\section*{Radiative fraction of a laser-driven planar corona}

\subsection*{Statement}

A laser of vacuum wavelength $\lambda_L$ heats a planar target. Its plasma has temperature $T$, mean ion charge $Z$ and mass $m$ per ion, the ion's free electrons included. The density at the critical surface is $\rho_c$ and the isothermal sound speed is $c_s$. The plasma radiates the flux $\epsilon\sigma_{\mathrm{SB}}T^4$, where $\epsilon$ is an effective emissivity and $\sigma_{\mathrm{SB}}$ the Stefan--Boltzmann constant. Under premises 1--5 below, the flow takes up energy at the rate $4\rho_c c_s^3$ per unit target area, and the fraction of the absorbed laser power that is radiated is
\begin{equation}
\eta=\frac{1}{1+Q},\qquad
Q=\frac{4\rho_c c_s^3}{\epsilon\sigma_{\mathrm{SB}}T^4}.
\label{eq:eta}
\end{equation}
In terms of the drive wavelength the flow-to-radiation ratio is
\begin{equation}
Q=\frac{16\pi^2\varepsilon_0 m_e c^2}{e^2\lambda_L^2}\,
\frac{(Z+1)^{3/2}}{Z\,\epsilon\sigma_{\mathrm{SB}}T^4}
\sqrt{\frac{(k_BT)^3}{m}} .
\label{eq:Q}
\end{equation}
Hence $Q\propto\lambda_L^{-2}$ at fixed $T$, $Z$, $\epsilon$ and $m$. Here $\varepsilon_0$ is the vacuum permittivity, $m_e$ the electron mass, $e>0$ the elementary charge, $c$ the speed of light and $k_B$ the Boltzmann constant. SI units are used, and all fluxes are per unit area of the target plane.

\subsection*{Premises}

\begin{enumerate}
\item \emph{Geometry.} All quantities depend on one coordinate $x$ and on time $t$. The critical surface is at rest at $x=0$, the corona fills $x>0$, and the target lies at $x<0$. Between the cold target and $x=0$ there is a conduction zone whose profile is steady. The cold target has density $\rho_0$ and zero internal energy, and the limit $\rho_c/\rho_0\to0$ is taken.
\item \emph{Material.} The corona is a quasineutral ideal gas. Electrons and ions share one temperature $T$, uniform in $x\ge0$ and constant in time, and $Z$ is uniform and constant. Each particle has thermal energy $\frac32k_BT$. Ionisation and excitation energies are left out of the balance; a corollary restores them.
\item \emph{Expansion.} The corona starts at $t=0$ and has no intrinsic length, so its profile depends on $x/(c_st)$. Its density falls towards the vacuum, starting from $\rho_c$ at $x=0$ with no uniform layer in between.
\item \emph{Laser.} The light arrives at normal incidence. The critical density follows from the linear, nonrelativistic response of cold electrons without collisions. The absorbed flux is $I_a$.
\item \emph{Radiation.} The net radiative loss of the plasma is $\epsilon\sigma_{\mathrm{SB}}T^4$, through the vacuum side. Energy density and momentum of the radiation are left out, and no further loss channel exists.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: sound speed and critical density.}
With ion density $n_i$ and electron density $n_e=Zn_i$, the pressure is $p=(Z+1)n_ik_BT$ and the mass density is $\rho=mn_i$. The isothermal sound speed is therefore given by
\begin{equation}
c_s^2=\frac{p}{\rho}=\frac{(Z+1)k_BT}{m}.
\label{eq:cs}
\end{equation}

In a field $E\,e^{-i\omega t}$ the electron velocity obeys $-i\omega m_e v_e=-eE$, so $v_e=eE/(i\omega m_e)$. The current density is $-n_eev_e=i n_ee^2E/(m_e\omega)$. Adding this current to the displacement current gives the relative permittivity
\begin{equation}
\varepsilon_r=1-\frac{n_ee^2}{\varepsilon_0m_e\omega^2}.
\label{eq:perm}
\end{equation}
At normal incidence the squared local wave number is $\varepsilon_r\omega^2/c^2$. It vanishes at the critical density $n_c$. With $\omega=2\pi c/\lambda_L$,
\begin{equation}
n_c=\frac{\varepsilon_0m_e\omega^2}{e^2}
=\frac{4\pi^2\varepsilon_0m_ec^2}{e^2\lambda_L^2},
\qquad
\rho_c=\frac{m n_c}{Z}.
\label{eq:nc}
\end{equation}

\paragraph{Step 2: profile of the corona.}
Mass and momentum conservation read
\begin{equation}
\frac{\partial\rho}{\partial t}+\frac{\partial(\rho v)}{\partial x}=0,
\qquad
\frac{\partial v}{\partial t}+v\frac{\partial v}{\partial x}
=-\frac{c_s^2}{\rho}\frac{\partial\rho}{\partial x},
\label{eq:euler}
\end{equation}
because $p=\rho c_s^2$ with uniform $c_s$. By premise 3, set $\xi=x/(c_st)$, $\rho=\rho_c\,g(\xi)$ and $v=c_s\,u(\xi)$. Then $\partial/\partial t=-(\xi/t)\,d/d\xi$ and $\partial/\partial x=(c_st)^{-1}d/d\xi$. With primes for $d/d\xi$, the two laws become
\begin{equation}
(u-\xi)\frac{g'}{g}+u'=0,\qquad
(u-\xi)u'+\frac{g'}{g}=0.
\label{eq:ode}
\end{equation}
Inserting $g'/g$ from the second equation into the first gives $u'\,[1-(u-\xi)^2]=0$. The choice $u'=0$ makes $g'=0$, a uniform state, which premise 3 excludes. The choice $u=\xi-1$ gives $g'/g=1$, a density that rises towards the vacuum, which is excluded too. The remaining choice is $u=\xi+1$ with $g'/g=-1$. With $g(0)=1$,
\begin{equation}
v=c_s+\frac{x}{t},\qquad
\rho=\rho_c\exp\left(-\frac{x}{c_st}\right).
\label{eq:profile}
\end{equation}
The plasma thus crosses the critical surface at the sound speed, and the mass flux there is $j=\rho_cc_s$.

\paragraph{Step 3: energy taken up by the corona.}
The thermal energy per unit mass is $\frac32(Z+1)k_BT/m=\frac32c_s^2$. The energy of the corona per unit area is, with $dx=c_st\,d\xi$,
\begin{equation}
E=\int_0^\infty\rho\left(\frac32c_s^2+\frac12v^2\right)dx
=\rho_cc_s^3t\int_0^\infty
\left[\frac32+\frac{(1+\xi)^2}{2}\right]e^{-\xi}\,d\xi .
\label{eq:energy}
\end{equation}
Since $\int_0^\infty\xi^ne^{-\xi}d\xi=n!$, the integral of $(1+\xi)^2e^{-\xi}$ is $1+2+2=5$. The thermal part contributes $\frac32$ and the kinetic part $\frac52$, so
\begin{equation}
\frac{dE}{dt}=4\rho_cc_s^3 .
\label{eq:four}
\end{equation}

The factor 4 can also be assembled from fluxes at $x=0$. The plasma crossing this surface brings thermal energy, pressure work and kinetic energy,
\begin{equation}
j\left(\frac32c_s^2+c_s^2+\frac12c_s^2\right)=3\rho_cc_s^3 .
\label{eq:three}
\end{equation}
Inside the corona the temperature of each fluid element stays constant while it expands. Heat must therefore replace the work $p\,\partial v/\partial x=\rho c_s^2/t$ done per unit volume and time. Its integral is
\begin{equation}
\int_0^\infty\frac{\rho c_s^2}{t}\,dx=\rho_cc_s^3 .
\label{eq:one}
\end{equation}
The sum of (\ref{eq:three}) and (\ref{eq:one}) reproduces (\ref{eq:four}).

\paragraph{Step 4: energy entering from the cold side.}
Take a control volume from a plane in the cold target to the vacuum. Let the cold material enter with speed $u_0$ and pressure $p_0$, and put $r=\rho_c/\rho_0$. The conduction zone is steady, so mass and momentum fluxes at the cold plane equal those at $x=0$:
\begin{equation}
\rho_0u_0=\rho_cc_s,\qquad
p_0+\rho_0u_0^2=\rho_cc_s^2+\rho_cc_s^2 .
\label{eq:jump}
\end{equation}
Hence $u_0=rc_s$ and $p_0/\rho_0=(2r-r^2)c_s^2$. The cold material has no internal energy, so the energy flux it brings into the volume is
\begin{equation}
j\left(\frac{p_0}{\rho_0}+\frac{u_0^2}{2}\right)
=\rho_cc_s^3\left(2r-\frac{r^2}{2}\right).
\label{eq:cold}
\end{equation}
It vanishes in the limit $r\to0$ of premise 1.

\paragraph{Step 5: overall balance.}
The energy stored in the steady conduction zone does not change. The energy in the control volume therefore grows at the rate (\ref{eq:four}). This growth equals absorbed power minus radiated power, so
\begin{equation}
I_a=\epsilon\sigma_{\mathrm{SB}}T^4+4\rho_cc_s^3 .
\label{eq:balance}
\end{equation}
The balance does not depend on where in the plasma the light is absorbed or the radiation emitted, as long as the premises on the profile hold. Dividing $\epsilon\sigma_{\mathrm{SB}}T^4$ by $I_a$ yields (\ref{eq:eta}).

\paragraph{Step 6: wavelength dependence.}
Insert (\ref{eq:cs}) and (\ref{eq:nc}) into the flow loss:
\begin{equation}
4\rho_cc_s^3
=\frac{4mn_c}{Z}\left[\frac{(Z+1)k_BT}{m}\right]^{3/2}
=\frac{4n_c(Z+1)^{3/2}}{Z}\sqrt{\frac{(k_BT)^3}{m}} .
\label{eq:flow}
\end{equation}
Division by $\epsilon\sigma_{\mathrm{SB}}T^4$ and substitution of $n_c$ give (\ref{eq:Q}). The wavelength enters through $n_c$ alone, which proves $Q\propto\lambda_L^{-2}$ under the stated fixed quantities. \hfill$\square$

\subsection*{Corollaries}

\paragraph{Half-radiation wavelength.}
Let $\lambda_{1/2}$ be the drive wavelength at which $Q=1$. Since $Q\lambda_L^2$ does not depend on $\lambda_L$, it equals $\lambda_{1/2}^2$, and
\begin{equation}
\eta=\frac{\lambda_L^2}{\lambda_L^2+\lambda_{1/2}^2},\qquad
\lambda_{1/2}=\frac{4\pi c}{e}
\left[\frac{\varepsilon_0m_e(Z+1)^{3/2}}{Z\,\epsilon\sigma_{\mathrm{SB}}T^4}
\sqrt{\frac{(k_BT)^3}{m}}\right]^{1/2}.
\label{eq:half}
\end{equation}
Differentiation at fixed $\lambda_{1/2}$ gives
\begin{equation}
\frac{d\ln\eta}{d\ln\lambda_L}=2(1-\eta).
\label{eq:sens}
\end{equation}
The gain from a longer wavelength therefore shrinks as $\eta$ approaches 1.

\paragraph{Fixed absorbed flux.}
Holding $T$ fixed requires $I_a=\epsilon\sigma_{\mathrm{SB}}T^4(1+\lambda_{1/2}^2/\lambda_L^2)$, which decreases with $\lambda_L$. If $I_a$ is held fixed instead, with $Z$, $\epsilon$ and $m$ constant, the temperature changes. The radiative term in (\ref{eq:balance}) scales as $T^4$ and has the share $\eta$. The flow term scales as $\lambda_L^{-2}T^{3/2}$ and has the share $1-\eta$. Setting the logarithmic change of their sum to zero gives
\begin{equation}
4\eta\,d\ln T+(1-\eta)\left(\frac32\,d\ln T-2\,d\ln\lambda_L\right)=0,
\label{eq:fixedI}
\end{equation}
\begin{equation}
\frac{d\ln T}{d\ln\lambda_L}=\frac{4(1-\eta)}{3+5\eta}.
\label{eq:Tslope}
\end{equation}
Because $Q\propto\lambda_L^{-2}T^{-5/2}$,
\begin{equation}
\frac{d\ln Q}{d\ln\lambda_L}
=-2-\frac52\,\frac{4(1-\eta)}{3+5\eta}
=-\frac{16}{3+5\eta}.
\label{eq:Qslope}
\end{equation}
For $0<\eta<1$ the local exponent lies between $-16/3$ and $-2$. The fall of $Q$ with wavelength is then steeper than at fixed temperature.

\paragraph{Ionisation energy.}
Suppose each ion also takes up a fixed energy $W$ for ionisation and excitation. Ions enter the corona at the rate $\rho_cc_s/m$ per unit area, which adds the loss $W\rho_cc_s/m$ to the balance. Since $mc_s^2=(Z+1)k_BT$, the ratio becomes
\begin{equation}
Q_W=Q\left[1+\frac{W}{4(Z+1)k_BT}\right].
\label{eq:W}
\end{equation}
The bracket does not contain $\lambda_L$, so $Q_W\propto\lambda_L^{-2}$ at fixed $W$, $T$, $Z$, $\epsilon$ and $m$.

\subsection*{Numerical illustration: gadolinium plasma}

Consider a model gadolinium plasma driven at $\lambda_L=$ 1064 nm, with $m=$ 157.25 amu. The assumed parameters are $k_BT=$ 100 eV, $Z=$ 18 and $\epsilon=$ 0.1, and $W=0$. The results below belong to this model.

Equation (\ref{eq:nc}) gives $n_c=$ 0.985 nm$^{-3}$ and $\rho_c=$ 14.3 kg\,m$^{-3}$. Equation (\ref{eq:cs}) gives $c_s=$ 34.1 km\,s$^{-1}$. The two losses are
\begin{equation}
\epsilon\sigma_{\mathrm{SB}}T^4=1.03\ \mathrm{TW\,cm^{-2}},\qquad
4\rho_cc_s^3=0.227\ \mathrm{TW\,cm^{-2}} .
\label{eq:num}
\end{equation}
The required absorbed flux is their sum, 1.26 TW\,cm$^{-2}$. The flow-to-radiation ratio is $Q=$ 0.221, and the radiative fraction is $\eta=$ 0.819. The half-radiation wavelength is 500 nm, shorter than the drive wavelength, so radiation takes more than half of the absorbed power.

For a drive at 2000 nm with the same $T$, $Z$ and $\epsilon$, the ratio is multiplied by $(\lambda_L/\lambda_L')^2=$ 0.283, where $\lambda_L'$ is the new wavelength. This gives $Q'=$ 0.0626 and $\eta'=$ 0.941, at the absorbed flux 1.09 TW\,cm$^{-2}$.

The radiative fraction $\eta$ is plotted against the drive wavelength for the model gadolinium plasma, with $k_BT=$ 100 eV, $Z=$ 18, $\epsilon=$ 0.1 and $W=0$ held fixed, so the absorbed flux varies along the curve. It passes one half at $\lambda_{1/2}$ and then flattens towards 1. The step from 1064 nm to 2000 nm therefore adds less to $\eta$ than the shorter step from $\lambda_{1/2}$ to 1064 nm.

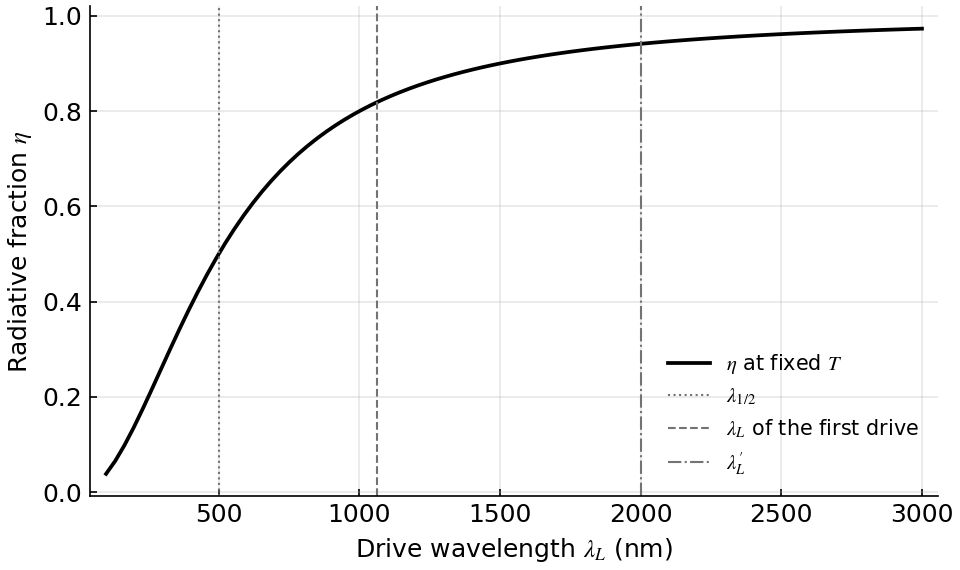

